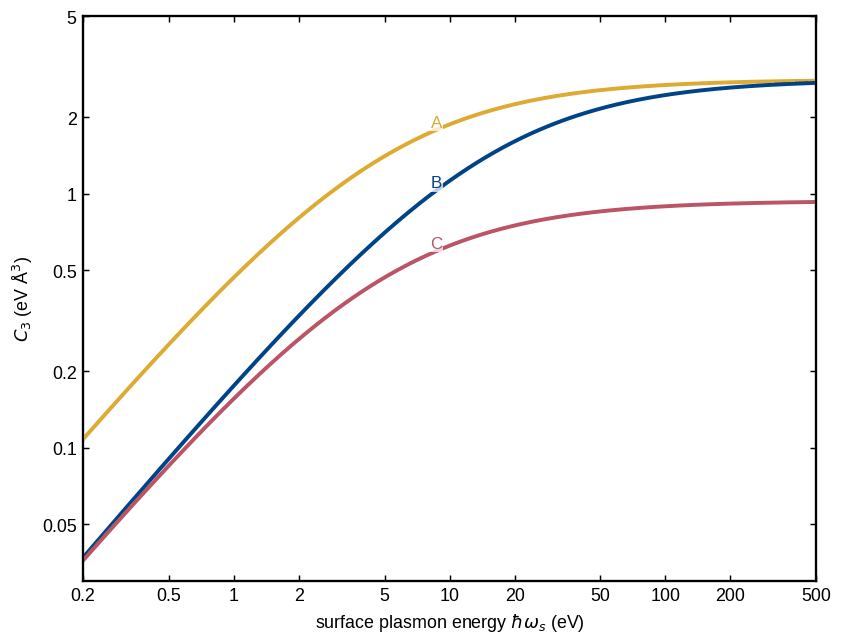

The curves are model calculations for three atoms, each with a single transition energy $\hbar\omega_0$ and static polarizability $\alpha_0$, above an undamped free-electron metal. $C_3$ sets the attraction $-C_3/Z^3$ at height $Z$, with retardation neglected. Both atomic parameters can be recovered from the shapes.

1. **Start at the left edge, where two curves merge.** B and C must have the same $\alpha_0$. The metal's charge oscillates so slowly there that the atom follows it as it would a static field, and $C_3\to\alpha_0\hbar\omega_s/8$. The transition energy has dropped out.

2. **Go to the right edge, where the pairing has changed.** A and B now approach a common ceiling. The metal has become a perfect mirror, reflecting the atom's own dipole fluctuations, and $C_3\to\alpha_0\hbar\omega_0/8$. These two atoms therefore share the product $\alpha_0\omega_0$, though not its factors.

3. **Follow the vertical gap between A and C.** It stays constant across the logarithmic plot, so the curves differ only by a multiplier. That multiplier is $\alpha_0$; their $\omega_0$ is the same.

4. **Find where A reaches half its ceiling.** Between the two limits,
$$C_3=\frac{\alpha_0}{8}\,\frac{\hbar\omega_0\,\omega_s}{\omega_0+\omega_s},$$
which is half the ceiling exactly when $\omega_s=\omega_0$. The ceiling is about 2.8 eV Å$^3$, and A passes 1.4 at about 5 eV. That is the hidden transition energy, and the ceiling then gives $\alpha_0\approx 8\times2.8/5\approx4.5$ Å$^3$.

5. **Do the same for B, then check it at the left edge.** Use the same ceiling and read the energy at which B crosses 1.4. Divide it by A's 5 eV. Since $\alpha_0\omega_0$ is shared, this ratio should match the height of A over B at the far left, within reading error.

The sweep extends far beyond the surface plasmon energies of real metals because the ceiling has to be seen. A single metal supplies one point, which cannot separate $\alpha_0$ from $\omega_0$.